## Appendix: Limits and scaling of product removal by evaporation and pumping

### Premises and flux

A condensed product covers an area $A$ at temperature $T$ and emits one molecular species of mass $m$ and equilibrium pressure $p_{\rm eq}$. The vapour is ideal. The chamber is well mixed and isothermal, and the molecules striking the surface are assumed to arrive as from a Maxwellian gas without drift at temperature $T$ and uniform pressure $p$. The pump removes gas at the volumetric speed $S$, measured at chamber conditions, and returns none. There are no other sources or sinks, and the state is steady. The flux $J$ counts molecules per area and time, positive away from the surface.

The mean molecular speed is $v=\sqrt{8kT/(\pi m)}$, and a gas of number density $n=p/(kT)$ strikes the surface at the rate $nv/4$ per area. A fraction $\alpha$ of the impinging molecules condenses, with $0<\alpha\le 1$. At $p=p_{\rm eq}$ emission balances condensation, so emission equals $\alpha v n_{\rm eq}/4$ with $n_{\rm eq}=p_{\rm eq}/(kT)$. Taking emission and $\alpha$ to be independent of $p$ gives

$$J=\frac{\alpha v}{4}\,\frac{p_{\rm eq}-p}{kT},\qquad JA=\frac{Sp}{kT}.$$

The second equation is the pump balance. It gives $p/(kT)=JA/S$; insertion into the first yields

$$J=\frac{p_{\rm eq}/(kT)}{4/(\alpha v)+A/S}.$$

The density $n_{\rm eq}$ acts as the driving difference, and $4/(\alpha v)$ and $A/S$ are resistances in series.

### Dimensional analysis

Count molecule number, length and time as independent dimensions. The five dimensional quantities $J,n_{\rm eq},v,A,S$ then form two independent groups, and $\alpha$ is a third:

$$\frac{J}{n_{\rm eq}v}=F\!\left(\alpha,\frac{S}{vA}\right).$$

The balance equations merge the two arguments once $J$ is scaled by the evaporation limit $J_{\rm e}=\alpha v n_{\rm eq}/4$:

$$\frac{J}{J_{\rm e}}=\frac{1}{1+\beta},\qquad \frac{p}{p_{\rm eq}}=\frac{\beta}{1+\beta},\qquad \beta=\frac{\alpha vA}{4S}.$$

The number $\beta$ is the pumping resistance divided by the evaporation resistance. With the pumping limit $J_{\rm p}=Sn_{\rm eq}/A=J_{\rm e}/\beta$, the flux obeys $1/J=1/J_{\rm e}+1/J_{\rm p}$. Hence $J$ lies below both limits and is at least half the smaller one. It equals half of either at the crossover $\beta=1$.

### Regimes and leading corrections

Expansion of $1/(1+\beta)$ on the two sides gives

$$J\simeq J_{\rm e}(1-\beta)\quad(\beta\ll1),\qquad J\simeq J_{\rm p}\left(1-\frac1\beta\right)\quad(\beta\gg1).$$

Dividing each form by the full flux gives $1-\beta^2$ and $1-\beta^{-2}$. The two-term forms are therefore low by the fractions $\beta^2$ and $\beta^{-2}$, while the bare limits are high by $\beta$ and $\beta^{-1}$. For a relative tolerance of 0.01, the bare limits suffice at $\beta\le$ 0.01 or $\beta\ge$ 100; the two-term forms suffice at $\beta\le$ 0.100 or $\beta\ge$ 10.

In the following table one parameter varies while the others, including $p_{\rm eq}$, stay fixed. The correction factors are $1-\beta$ on the evaporation side and $1-1/\beta$ on the pumping side.

| Parameter | Evaporation side | Pumping side | Crossover | $\beta$ scales as |
|---|---|---|---|---|
| $S$ | large $S$: $J\propto S^0$ | small $S$: $J\propto S$ | $\alpha vA/4$ | $S^{-1}$ |
| $A$ | small $A$: $J\propto A^0$ | large $A$: $J\propto A^{-1}$ | $4S/(\alpha v)$ | $A$ |
| $\alpha$ | small $\alpha$: $J\propto\alpha$ | large $\alpha$: $J\propto\alpha^0$ | $4S/(vA)$ | $\alpha$ |
| $m$ | large $m$: $J\propto m^{-1/2}$ | small $m$: $J\propto m^0$ | $kT\alpha^2A^2/(2\pi S^2)$ | $m^{-1/2}$ |
| $T$ | small $T$: $J\propto T^{-1/2}$ | large $T$: $J\propto T^{-1}$ | $2\pi mS^2/(k\alpha^2A^2)$ | $T^{1/2}$ |

Raising $\alpha$ alone can reach the pumping side if $4S/(vA)<1$, because $\alpha$ cannot exceed 1. The equilibrium pressure has no crossover: $J\propto p_{\rm eq}$ at every $\beta$.

Between the limits the local exponents are

$$\frac{\partial\ln J}{\partial\ln S}=\frac{\beta}{1+\beta},\qquad
\frac{\partial\ln J}{\partial\ln A}=-\frac{\beta}{1+\beta},\qquad
\frac{\partial\ln J}{\partial\ln\alpha}=\frac{1}{1+\beta}.$$

The exponents for $S$ and $\alpha$ add to 1, so they divide control of the flux between pump and surface. The total output $JA=n_{\rm eq}/[4/(\alpha vA)+1/S]$ rises with area and saturates at $Sn_{\rm eq}$.

### Temperature with a variable equilibrium pressure

Let the vaporisation enthalpy per molecule be $h$, and neglect the condensed volume against that of the vapour. The Clausius–Clapeyron relation then gives $d\ln p_{\rm eq}/dT=h/(kT^2)$. At fixed $\alpha$, $S$ and $A$, the apparent activation energy is

$$E_{\rm app}=kT^2\frac{d\ln J}{dT}=h-kT+\frac{kT}{2(1+\beta)}.$$

It passes from $h-kT/2$ in the evaporation limit to $h-kT$ in the pumping limit.

A different scaling follows if the pump is an ideal aperture of area $a$ in free molecular flow at temperature $T$. Then $S=av/4$ and $\beta=\alpha A/a$, which contains neither $T$ nor $m$. The crossover becomes the geometric condition $a=\alpha A$, and $E_{\rm app}=h-kT/2$ at every $\beta$ for fixed $\alpha$, $A$ and $a$.

### Copper chloride trimer at 600 K

The model coupon is a square of side 20 mm with one exposed face. The product is taken to evaporate entirely as Cu$_3$Cl$_3$. Atomic masses of 63.546 amu for Cu and 35.45 amu for Cl give $m=$ 296.99 amu and $v=$ 207 m/s. The assumed model parameters are $p_{\rm eq}=$ 0.05 Pa, $\alpha=$ 0.5, $S=$ 0.1 m³/s and $h=$ 1.6 eV per trimer. The resulting fluxes belong to this model.

These inputs give $\beta=$ 0.103, a chamber pressure of 0.00469 Pa and a flux $J$ of 1.41 × 10¹⁶ trimers cm⁻² s⁻¹. Copper atoms leave at three times this rate, 4.24 × 10¹⁶ cm⁻² s⁻¹. The evaporation limit is 1.56 × 10¹⁶ trimers cm⁻² s⁻¹, and the two-term form $J_{\rm e}(1-\beta)$ is low by the fraction 0.0107.

The crossovers, each reached by varying one parameter from this operating point, are:

- In pumping speed: 0.0103 m³/s.
- In area: 38.7 cm², a square of side 62.2 mm.
- In evaporation coefficient: the formal value is 4.84, which exceeds 1. Every permitted $\alpha$ therefore leaves this coupon on the evaporation side at the assumed $S$.

A scan over assumed pumping speeds, with the other inputs fixed, crosses from one regime to the other:

| $S$ (m³/s) | $\beta$ | $p$ (Pa) | $J$ (trimers cm⁻² s⁻¹) | $J/J_{\rm e}$ |
|---|---|---|---|---|
| 0.001 | 10.3 | 0.0456 | 1.38 × 10¹⁵ | 0.0882 |
| 0.01 | 1.03 | 0.0254 | 7.67 × 10¹⁵ | 0.492 |
| 0.1 | 0.103 | 0.00469 | 1.41 × 10¹⁶ | 0.906 |
| 1 | 0.0103 | 5.12 × 10⁻⁴ | 1.54 × 10¹⁶ | 0.990 |

From the first row to the last, $S$ rises by a factor of 1000 and $J$ by a factor of 11.2. The crossover lies between the second and third rows.

The full flux $J$ is compared with the evaporation limit $J_{\rm e}$ and the pumping limit $J_{\rm p}$ as $S$ varies, for the coupon of side 20 mm at 600 K with $p_{\rm eq}=$ 0.05 Pa and $\alpha=$ 0.5. It follows $J_{\rm p}$ at small $S$ and levels off towards $J_{\rm e}$ at large $S$. The two limits intersect at the crossover, where $J$ is half of either.

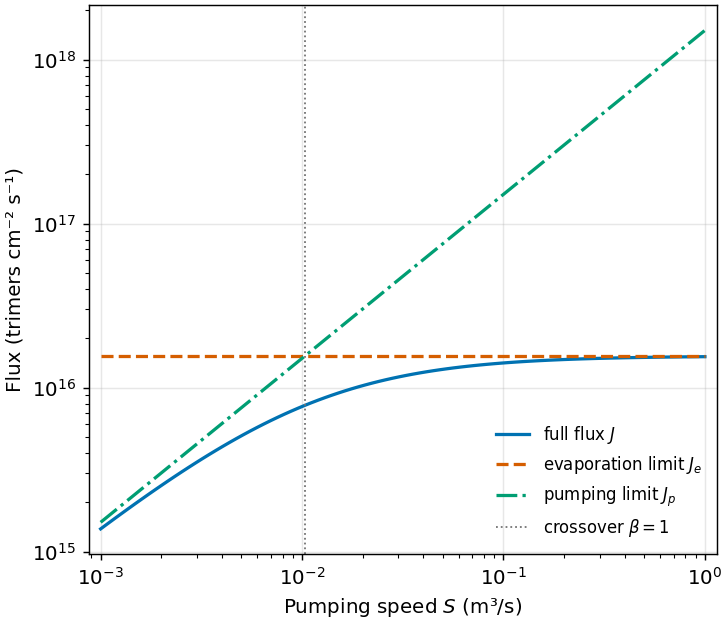

At the operating point $E_{\rm app}=$ 1.572 eV, between the pumping value of 1.548 eV and the evaporation value of 1.574 eV for fixed $S$. If the same speed is supplied by the ideal aperture, its area is $a=4S/v=$ 19.3 cm², and the apparent energy takes the evaporation value.